# Integrated reflectivity of a perfect crystal and its kinematic limit

## Statement

A plane X-ray wave of wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$ falls on a perfect crystal plate of thickness $t$. Its glancing angle to a set of lattice planes of spacing $d$ is $\theta=\theta_B+\Delta\theta$, where $2d\sin\theta_B=\lambda$. In the **symmetric Bragg case** the planes are parallel to the faces, and the reflected wave leaves through the entrance face. In the **symmetric Laue case** they are perpendicular to the faces, and it leaves through the rear face. The cosine of the angle between the incident wave and the inward normal is $\gamma=\sin\theta_B$ (Bragg) or $\gamma=\cos\theta_B$ (Laue).

Let $V$ be the cell volume, $F$ the structure factor in electrons and $r_e$ the classical electron radius. The polarization factor is $C=1$ for an electric field perpendicular to the plane of diffraction (σ) and $C=\cos2\theta_B$ for a field in that plane (π). Define an angle $w$, an extinction length $\Lambda$ and a reduced thickness $A$:

$$w=\frac{r_e\lambda^2|C||F|}{\pi V\sin2\theta_B},\qquad \Lambda=\frac{\gamma V}{r_e\lambda|C||F|},\qquad A=\frac{t}{\Lambda}.\tag{1}$$

The reflectivity $R$ is the reflected power divided by the incident power. With $\eta$ the angle from the centre of the peak in units of $w$, the integrated reflectivity is

$$\rho=\int R\,d\theta=w\,I(A),\qquad I(A)=\int_{-\infty}^{\infty}R\,d\eta .\tag{2}$$

**Any thickness.** Without absorption,

$$I_B=\pi\tanh A,\qquad I_L=\frac{\pi}{2}\int_0^{X}J_0(x)\,dx\tag{3}$$

for the Bragg and Laue cases, where $J_0$ is the Bessel function of order zero and $X=2t/\Lambda$ is twice the reduced thickness.

**Thin plate.** Both functions equal $\pi A\,[1-A^2/3+O(A^4)]$. The leading term gives the kinematic law, quadratic in $|C||F|$:

$$\rho\to\pi wA=\frac{Qt}{\gamma},\qquad Q=\frac{r_e^2\lambda^3C^2|F|^2}{V^2\sin2\theta_B}.\tag{4}$$

**Thick plate.** As $A\to\infty$, $I_B\to\pi$ and $I_L\to\pi/2$. If the Bragg plate is made infinitely thick first and a uniform absorption is sent to zero afterwards, the limit is the Darwin value $8/3$. The three limits

$$\rho=\pi w,\qquad \rho=\tfrac{\pi}{2}w,\qquad \rho=\tfrac{8}{3}w\tag{5}$$

are independent of thickness and linear in $|C||F|$.

**Premises.**

1. The field consists of two waves, the incident and the reflected one, and the scattering is elastic.
2. The susceptibility $\chi$ is small compared with $\sin^2\theta_B$ and $\cos^2\theta_B$. Second derivatives of the wave amplitudes and specular reflection at the faces are dropped.
3. The peak, of angular width of order $\max(w,\,w/A)$, is narrow compared with $\theta_B$ and $\pi/2-\theta_B$. The equations are linearized in $\Delta\theta$, and $\eta$ runs over the whole real axis.
4. The crystal has a centre of symmetry at the origin, and $F$ is real. Absorption, where it is included, is uniform over the cell.

## The two-wave model

A reflection needs an incident and a reflected wave, so two modes make the smallest model. With time dependence $e^{-i\omega t}$, the field obeys $\nabla\times\nabla\times\mathbf E=k^2(1+\chi)\mathbf E$. Electrons of number density $n(\mathbf r)$ give $\chi=-r_e\lambda^2n/\pi$. Its Fourier coefficients at zero and at the reciprocal lattice vectors $\pm\mathbf h$, with $|\mathbf h|=2\pi/d$, are

$$\chi_0=-\frac{r_e\lambda^2F_0}{\pi V},\qquad \chi_h=-\frac{r_e\lambda^2F}{\pi V},$$

where $F_0$ is the number of electrons in the cell. A linear absorption coefficient $\mu$ for the power adds $i\mu/k$ to $\chi_0$.

Let $z$ be the depth and $\mathbf K$ the incident vacuum wavevector. Write

$$\mathbf E=\mathbf e_0E_0(z)\,e^{i\mathbf K\cdot\mathbf r}+\mathbf e_hE_h(z)\,e^{i(\mathbf K+\mathbf h)\cdot\mathbf r},$$

with transverse unit vectors for which $\mathbf e_0\cdot\mathbf e_h=C$. To first order in $\Delta\theta$,

$$k^2-|\mathbf K+\mathbf h|^2=4k^2\sin\theta_B(\sin\theta-\sin\theta_B)=2k^2\Delta\theta\sin2\theta_B .$$

Projecting the wave equation on the two waves gives

$$\gamma\frac{dE_0}{dz}=\frac{ik}{2}\left(\chi_0E_0+C\chi_hE_h\right),$$

$$\pm\gamma\frac{dE_h}{dz}=\frac{ik}{2}\left[C\chi_hE_0+(\chi_0+2\Delta\theta\sin2\theta_B)E_h\right].\tag{6}$$

The upper sign belongs to the Laue case and the lower sign to the Bragg case, where the reflected wave travels toward smaller $z$.

The definitions (1) are equivalent to $w=|C\chi_h|/\sin2\theta_B$ and $\Lambda=2\gamma/(k|C\chi_h|)$. Put $\zeta=z/\Lambda$, absorb the sign of $C\chi_h$ into $E_h$, and remove from both amplitudes the common exponential factor that carries the trace of the coefficient matrix. The remaining amplitudes $\mathbf D=(D_0,D_h)^{\mathsf T}$ obey

$$\frac{d\mathbf D}{d\zeta}=iM\mathbf D,\qquad M_L=\begin{pmatrix}-\eta&1\\1&\eta\end{pmatrix},\qquad M_B=\begin{pmatrix}\eta&1\\-1&-\eta\end{pmatrix},\tag{7}$$

with

$$\eta=\frac{\Delta\theta\sin2\theta_B}{|C\chi_h|}\ \ \text{(Laue)},\qquad \eta=\frac{\Delta\theta\sin2\theta_B+\chi_0}{|C\chi_h|}\ \ \text{(Bragg)}.\tag{8}$$

In both cases $d\theta=w\,d\eta$, which proves the scaling in (2). Without absorption the removed factor is a phase. The two beams have equal cross-sections, so $R$ is the squared ratio of the outgoing $D_h$ to the incoming $D_0$.

The squares of the matrices are multiples of the unit matrix:

$$M_L^2=p^2,\quad p^2=\eta^2+1;\qquad M_B^2=q^2,\quad q^2=\eta^2-1 .$$

Each matrix exponential therefore reduces to a cosine and a sine.

## Proof for the Laue case

At the entrance face $D_0(0)=1$ and $D_h(0)=0$. The propagator through the plate is $e^{iM_LA}=\cos Ap+iM_L\sin(Ap)/p$. Hence $D_h(A)=i\sin(Ap)/p$ and

$$R_L=\frac{\sin^2\!\big(A\sqrt{1+\eta^2}\big)}{1+\eta^2}.\tag{9}$$

Differentiate $I_L$ with respect to $A$ and substitute $\eta=\sinh u$:

$$\frac{dI_L}{dA}=\int_{-\infty}^{\infty}\frac{\sin Xp}{p}\,d\eta=2\int_0^\infty\sin(X\cosh u)\,du=\pi J_0(X).$$

The last step is the Mehler–Sonine integral, valid for $A>0$. Differentiation under the integral sign is allowed because, by Dirichlet's test, the differentiated integral converges uniformly on closed intervals of positive $A$. The bound $R_L\le\min(A^2,\eta^{-2})$ gives $I_L\le4A$, so $I_L$ vanishes as $A\to0$. Integration over $A$ then yields the Laue formula in (3).

Since $\int_0^\infty J_0\,dx=1$, the thick limit is $\pi/2$. The approach is oscillatory, with an extremum at each zero of $J_0(X)$. The first maximum lies at $A$ = 1.202, where $I_L$ = 2.31.

## Proof for the Bragg case

**Amplitude.** No reflected wave enters through the rear face, so $\mathbf D(A)=(\tau,0)^{\mathsf T}$ with $\tau\ne0$. Define

$$c=\cos Aq,\qquad s=\frac{\sin Aq}{q}.$$

Both are even in $q$ and are therefore entire functions of $\eta$. They are real for real $\eta$ and satisfy $c^2+(\eta s)^2=1+s^2$. Propagating backward with $e^{-iM_BA}=c-isM_B$ gives $D_0(0)=(c-i\eta s)\tau$ and $D_h(0)=is\tau$. The reflected amplitude is

$$r(\eta)=\frac{is}{c-i\eta s}=\frac{i}{q\cot Aq-i\eta},\tag{10}$$

and for real $\eta$

$$R_B=|r|^2=\frac{s^2}{1+s^2}=\frac{\sin^2Aq}{q^2+\sin^2Aq}.\tag{11}$$

Multiplying the numerator and denominator of the first form of (10) by $c+i\eta s$ shows that, on the real axis,

$$\operatorname{Re}r=-\eta R_B .\tag{12}$$

The integral of $R_B$ is thus the real part of an integral of $-r/\eta$, which can be done on a contour.

**Analyticity.** For complex $\eta$, equation (7) gives

$$\frac{d}{d\zeta}\left(|D_0|^2-|D_h|^2\right)=-2\left(|D_0|^2+|D_h|^2\right)\operatorname{Im}\eta .$$

For $\operatorname{Im}\eta\ge0$, integration across the plate yields $|D_0(0)|^2-|D_h(0)|^2\ge|\tau|^2>0$. Hence $D_0(0)$ has no zero there. The function $r$ is analytic in the closed upper half-plane, with $|r|<1$.

**Large $|\eta|$.** In the upper half-plane choose the root with $\operatorname{Im}q>0$, for which $q/\eta\to1$ at infinity. When $A\operatorname{Im}q\to\infty$, $\cot Aq\to-i$, and (10) approaches

$$r_\infty=-\frac{1}{\eta+q}.\tag{13}$$

Thus $r\to0$ along every ray inside the upper half-plane. Because $|r|<1$, the integral of $r/\eta$ over a large semicircle tends to zero by bounded convergence.

**Contour.** Integrate $r/\eta$ along the real axis, passing above the origin on a small semicircle, and close the path with the large one. The small semicircle contributes $-i\pi r(0)$. Cauchy's theorem then gives the principal value

$$\mathrm P\!\int_{-\infty}^{\infty}\frac{r}{\eta}\,d\eta=i\pi r(0).$$

At $\eta=0$, $c=\cosh A$ and $s=\sinh A$, so $r(0)=i\tanh A$ and the right side is $-\pi\tanh A$. Taking the real part and using (12) gives $I_B=\pi\tanh A$. The peak value $R_B(0)=\tanh^2A$ therefore fixes the area under the whole curve.

## The two thick limits of the Bragg case

**Thickness first, absorption afterwards.** By (8), absorption gives $\eta$ the positive imaginary part

$$\kappa=\frac{\mu}{k|C\chi_h|}=\frac{\mu\Lambda}{2\gamma}.\tag{14}$$

For $\kappa>0$ the limit $A\to\infty$ leads to (13). Now let $\kappa\to0$. For $|\eta|\le1$ the root is $q=i\sqrt{1-\eta^2}$, and the reflectivity is $R_D=1$. In the wings put $|\eta|=\cosh u$, so that $|\eta+q|=e^u$ and $R_D=e^{-2u}$. The area is

$$I_D=2+2\int_0^\infty e^{-2u}\sinh u\,du=2+\frac{2}{3}=\frac{8}{3}.$$

The plateau of total reflection has the full angular width $2w$. Its centre is displaced from $\theta_B$ by $-\chi_0/\sin2\theta_B$.

**No absorption at any stage.** For $|\eta|<1$, $s$ grows without bound with $A$, and (11) tends to 1. In the wings (11) oscillates, with fringes that become denser as $A$ grows. Averaging over the phase $Aq$ gives

$$\overline R_B=1-\frac{\sqrt{\eta^2-1}}{|\eta|}=1-\tanh u=\frac{2R_D}{1+R_D}.$$

The wings now contribute $2\int_0^\infty(1-\tanh u)\sinh u\,du=\pi-2$, and the total is $\pi$, in agreement with (3).

The same average results from adding the powers of repeated reflections between two faces of reflectivity $R_D$:

$$R_D+(1-R_D)^2R_D\left(1+R_D^2+R_D^4+\dots\right)=\frac{2R_D}{1+R_D}.$$

The excess $\pi-8/3$ is therefore the power returned from the rear face. Absorption removes it when the plate is made infinitely thick first.

## Comparison with the general kinematic law

In the single-scattering (first Born) approximation, a crystal of any shape and of volume $v$, many cells wide in every direction, has near a reflection the cross-section

$$\frac{d\sigma}{d\Omega}=\frac{r_e^2C^2|F|^2}{V^2}\,|S(\mathbf g)|^2,\qquad S(\mathbf g)=\int_v e^{-i\mathbf g\cdot\mathbf r}\,d^3r .$$

Here $\mathbf g$ is the scattering vector minus $\mathbf h$. A solid angle $d\Omega$ of outgoing directions covers an area $k^2d\Omega$ in $\mathbf g$ space. A change $d\theta$ of the incident direction moves this area by $k\sin2\theta_B\,d\theta$ along its normal, so $d^3g=k^3\sin2\theta_B\,d\theta\,d\Omega$. Parseval's theorem gives $\int|S|^2d^3g=(2\pi)^3v$, and hence

$$\iint\frac{d\sigma}{d\Omega}\,d\Omega\,d\theta=Qv,\tag{15}$$

whatever the shape. A beam of cross-section $S_0$ illuminates the volume $v=S_0t/\gamma$ of a plate. Dividing (15) by $S_0$ gives $\rho=Qt/\gamma$.

The two-wave model yields the same value when the scattering of $D_h$ back into $D_0$ is removed from (7). The reflected amplitude then has modulus $\big|\int_0^Ae^{2i\eta\zeta}d\zeta\big|$, so that $R=\sin^2(A\eta)/\eta^2$. The area of this curve is $\pi A$, and $\pi wA=Qt/\gamma$ by (1).

With the back-scattering kept, the ratio of the model's result to the general law is the primary extinction factor $y=I/(\pi A)$. Expanding (3) gives

$$y_B=\frac{\tanh A}{A}=1-\frac{A^2}{3}+\frac{2}{15}A^4-\dots,$$

$$y_L=\frac{1}{X}\int_0^{X}J_0\,dx=1-\frac{A^2}{3}+\frac{1}{20}A^4-\dots\tag{16}$$

This proves the thin-plate statement, and shows that the two geometries first differ at relative order $A^4$. Since $\tanh A<A$ and $J_0(x)<1$ for positive arguments, both factors are below 1, and the kinematic value is an upper bound.

Keeping the back-scattering thus lowers the integrated reflectivity from $\pi A$ to the values (3), which are plotted against $A$ on logarithmic axes for a plate without absorption. Both follow the kinematic line while the plate is thin, and fall well below it once $t$ is comparable with $\Lambda$. The Bragg curve then rises steadily to $\pi$, whereas the Laue curve passes through a maximum of 2.31 at $A$ = 1.202 and oscillates about $\pi/2$ with decreasing amplitude.

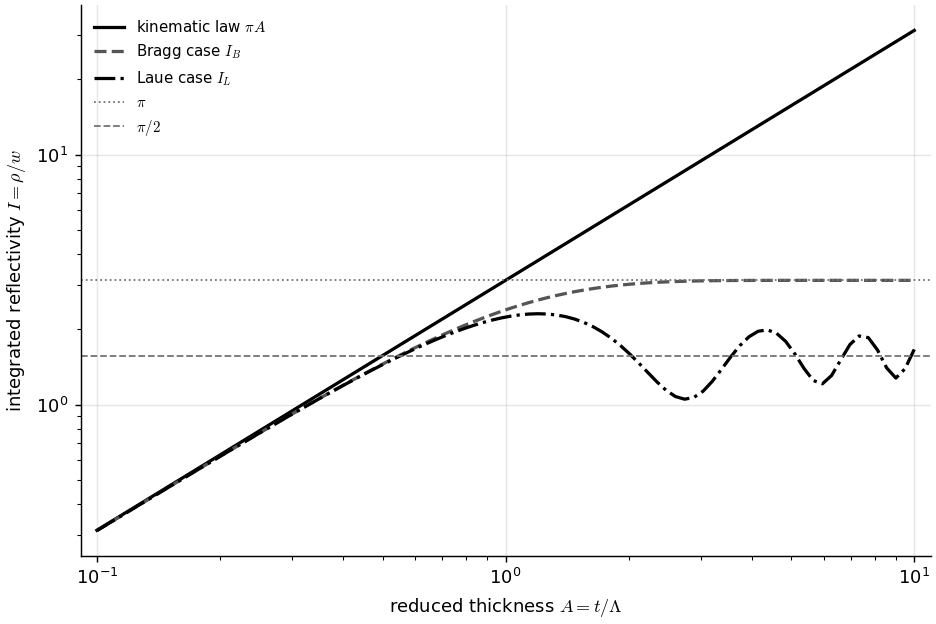

At fixed $t$, both $w$ and $A$ are proportional to $|C||F|$. The local exponent in the Bragg case is therefore

$$m=\frac{\partial\ln\rho}{\partial\ln|F|}=1+\frac{X}{\sinh X},$$

which falls from two for a thin plate to one for a thick plate.

| $A$ | $\pi A$ | $I_B$ | $I_L$ | $y_B$ | $y_L$ | $m$ |
|---|---|---|---|---|---|---|
| 0.1 | 0.314 | 0.313 | 0.313 | 0.997 | 0.997 | 1.99 |
| 0.5 | 1.571 | 1.452 | 1.445 | 0.924 | 0.920 | 1.85 |
| 1 | 3.142 | 2.393 | 2.240 | 0.762 | 0.713 | 1.55 |
| 2 | 6.283 | 3.029 | 1.610 | 0.482 | 0.256 | 1.15 |
| 5 | 15.708 | 3.141 | 1.676 | 0.200 | 0.107 | 1.00 |

The Bragg result stays within 1% of the kinematic law up to $A$ = 0.174.

## Example: LiF, as cleaved and after abrasion

### Parameters

LiF has the rock-salt structure, with the compiled room-temperature lattice constant $a$ = 4.028 Å (listed in *Compression behavior of lithium fluoride*, NSF PAR). For the second-order reflection from planes parallel to a cube face, $d=a/2$ and $V=a^3$. The four Li and four F sites of the cell scatter in phase, so $F=4(f_{\rm Li}+f_{\rm F})$, and the atomic numbers give $F_0=4(Z_{\rm Li}+Z_{\rm F})$ = 48.

The scattering factors, thermal motion included, are assumed to be $f_{\rm Li}$ = 1.7 and $f_{\rm F}$ = 5.8. The absorption coefficient is assumed to be $\mu$ = 30 cm⁻¹. All results that depend on these three values belong to the model. For σ polarization at $\lambda$ = 1.54 Å the scales are:

| Quantity | Value |
|---|---|
| $\theta_B$ | 22.48° |
| $F$ | 30 |
| $-\chi_h$ | 9.77 × 10⁻⁶ |
| $w$ | 13.8 µrad |
| Shift of the Bragg-case peak | 22.1 µrad |
| $\Lambda$, Bragg case | 1.92 µm |
| $\Lambda$, Laue case | 4.64 µm |
| $Q$ | 0.0865 cm⁻¹ |

A Bragg-case plate is kinematic to within 1% up to a thickness of 0.33 µm. Without absorption the thick limits are $\pi w$ = 43.4 µrad (Bragg) and $\pi w/2$ = 21.7 µrad (Laue).

### As cleaved

The cleaved cube face is modelled as the surface of a semi-infinite perfect crystal in the symmetric Bragg case. The Darwin value is $8w/3$ = 36.9 µrad. With the assumed absorption, (14) gives $\kappa$ = 0.0075. Numerical integration of $|r_\infty|^2$ from (13) over the real part of $\eta$ then gives $I$ = 2.62, and the integrated reflectivity of the cleaved face is $\rho_c$ = 36.2 µrad.

### After abrasion

The abraded face is modelled as a mosaic layer of assumed depth $L$ = 20 µm on the perfect crystal. The layer consists of perfect lamellae of thickness $t\ll L$. Their tilts are uniformly distributed over an assumed full range $W$ = 0.005 rad, taken as wide compared with the peak of one lamella. Different lamellae add in power, and absorption is treated as a continuous loss along the path, leaving (3) unchanged for each lamella.

For incidence within the range $W$, a lamella reflects on average the fraction $\pi w\tanh A/W=Qy_Bt/(\gamma W)$. The reflection coefficient per unit path is therefore $\nu=Qy_B/W$. The powers of the two beams obey

$$\gamma\frac{dP_0}{dz}=-(\mu+\nu)P_0+\nu P_h,\qquad \gamma\frac{dP_h}{dz}=-\nu P_0+(\mu+\nu)P_h .$$

The square of this coefficient matrix is $b^2=\mu(\mu+2\nu)$ times the unit matrix. Backward propagation from $P_h(L)=0$, as in the derivation of (10), gives the reflectivity $R_m=P_h(0)/P_0(0)$ of the layer and its integral:

$$R_m=\frac{\nu}{\mu+\nu+b\coth(bL/\gamma)},\qquad \rho_m=WR_m=\frac{Qy_B}{\mu+\nu+b\coth(bL/\gamma)}.\tag{17}$$

For thin lamellae ($y_B\to1$) and a wide spread of tilts ($\nu\to0$) this becomes

$$\rho_{\rm kin}=\frac{1}{2}\frac{Q}{\mu}\left(1-e^{-2(\mu/\gamma)L}\right).\tag{18}$$

Equation (18) is the kinematic contribution $Q\,dz/\gamma$ of each slice, attenuated by $e^{-2(\mu/\gamma)z}$ and integrated over the layer. Its value here is 388 µrad. For four assumed lamella thicknesses, (17) gives:

| $t$ (nm) | $A$ | $y_B$ | $\rho_m$ (µrad) | $\rho_m/\rho_{\rm kin}$ | $\rho_m/\rho_c$ |
|---|---|---|---|---|---|
| 250 | 0.130 | 0.994 | 356 | 0.916 | 9.8 |
| 500 | 0.261 | 0.978 | 350 | 0.902 | 9.7 |
| 1000 | 0.521 | 0.918 | 331 | 0.851 | 9.1 |
| 2000 | 1.04 | 0.747 | 273 | 0.702 | 7.5 |

For the thinnest lamellae, most of the remaining deficit relative to (18) comes from the terms in $\nu$ in the denominator of (17), which describe the exchange of power between lamellae (secondary extinction).

The perfect crystal beneath, of reflectivity $R_c$, adds $T^2R_c/(1-R_mR_c)$ at each angle, where $T$ is the transmittance of the layer. Since $T\le1-R_m$, this term lies between 0 and $R_c$. The integrated reflectivity of the whole abraded face therefore lies between $\rho_m$ and $\rho_m+\rho_c$. In all four cases it is more than five times that of the cleaved face.

### Dependence on polarization

The ratio of π to σ integrated reflectivity is $|\cos2\theta_B|$ = 0.708 in the thick limits (5), and $\cos^{2}(2\theta_B)$ = 0.501 in the kinematic law (4). Repeating the two calculations with $C=\cos2\theta_B$ gives 0.703 for the cleaved face and 0.526 for the mosaic layer with $t$ = 500 nm. The cleaved face of the model thus lies nearer to the law linear in $|C||F|$, and its abraded layer nearer to the quadratic law.